# Reading magnetic coupling periods from a Fermi surface

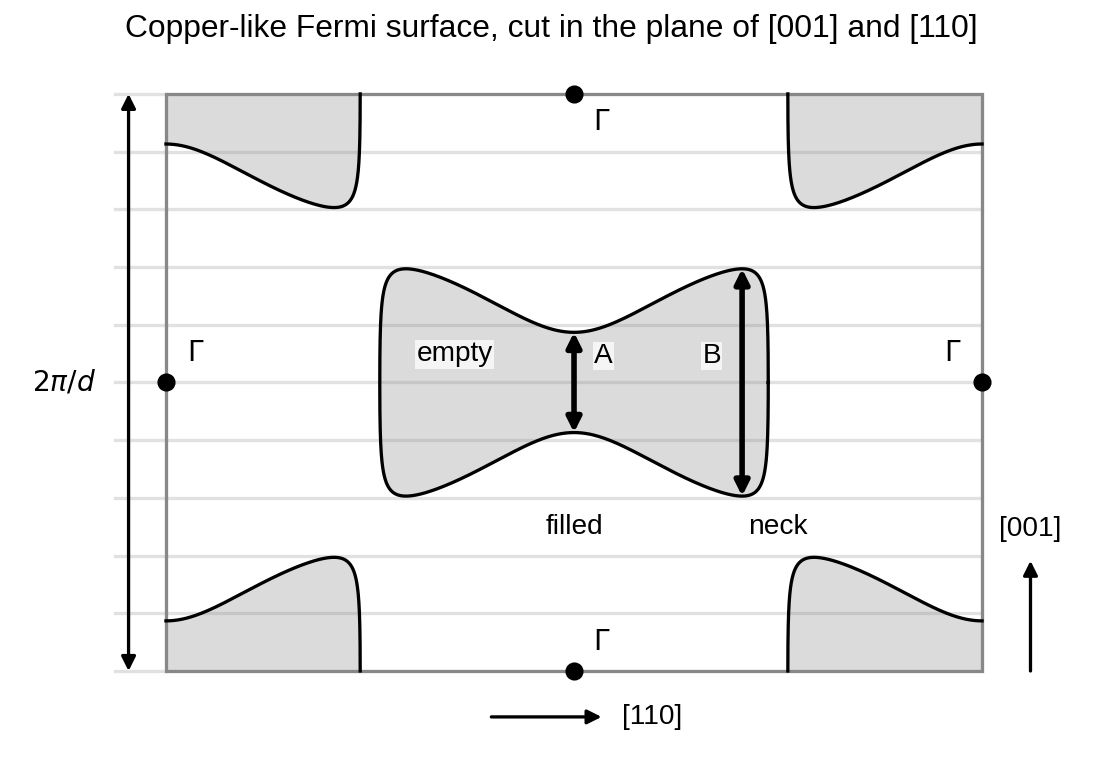

Two thin magnetic layers separated by copper, stacked along [001], favour parallel or antiparallel moments depending on the number of copper layers between them. The figure shows a one-band model surface shaped like copper's; $d$ is the spacing of atomic layers. A vertical spanning vector of length $q$ contributes an oscillation with phase $qd$ per copper layer.

**1. What period does arrow A give?**

The horizontal lines divide the height $2\pi/d$ into tenths. Arrow A covers about 1.75 divisions, so each added layer advances the phase by 0.175 of a turn. The coupling repeats after $1/0.175 \approx 5.7$ layers. With $d = 0.18$ nm, that is about 1.0 nm.

**2. Arrow A crosses empty states. Would the filled span above it give a different period?**

Start at the upper tip of A and go up through Γ, continuing from the bottom edge to the lower tip. This path covers the remaining 8.25 divisions, or 0.825 of a turn per layer. As a continuous wave it would repeat every 1.2 layers. But copper is added in whole layers, and at whole layers 0.825 of a turn forward is the same as 0.175 of a turn backward. Both spans therefore describe one oscillation, with the period found above.

**3. Why does B stand where it does, and what is its period?**

Slide a vertical line from A towards the neck and watch the height of the grey region. Wherever that height is changing, neighbouring lines have different phases per layer, and across a thick spacer their contributions cancel. They add up only where the height is stationary: at the waist, where A stands, and at the hump, where B stands. Perpendicular to the page, mirror symmetry makes the height stationary at both places.

Count the divisions along B and divide ten by that number. The result is less than half the period of A, so a second, faster oscillation is superimposed on the first.

**4. If the surface were slightly wrong, which period would suffer more?**

Lengthen both arrows by 0.1 division. A grows from 1.75 to 1.85, and its period falls from 5.7 to 5.4 layers, a loss of about 0.3. Repeat the sum with your reading of B: the loss is only about 0.06 layer.

The period is the inverse of the arrow's length, so a small change in length shifts it in proportion to the *square* of the period. The slow oscillation is thus the harder one to predict from an approximate surface. For the same reason, a precisely measured long period would put a tight limit on the height of the waist.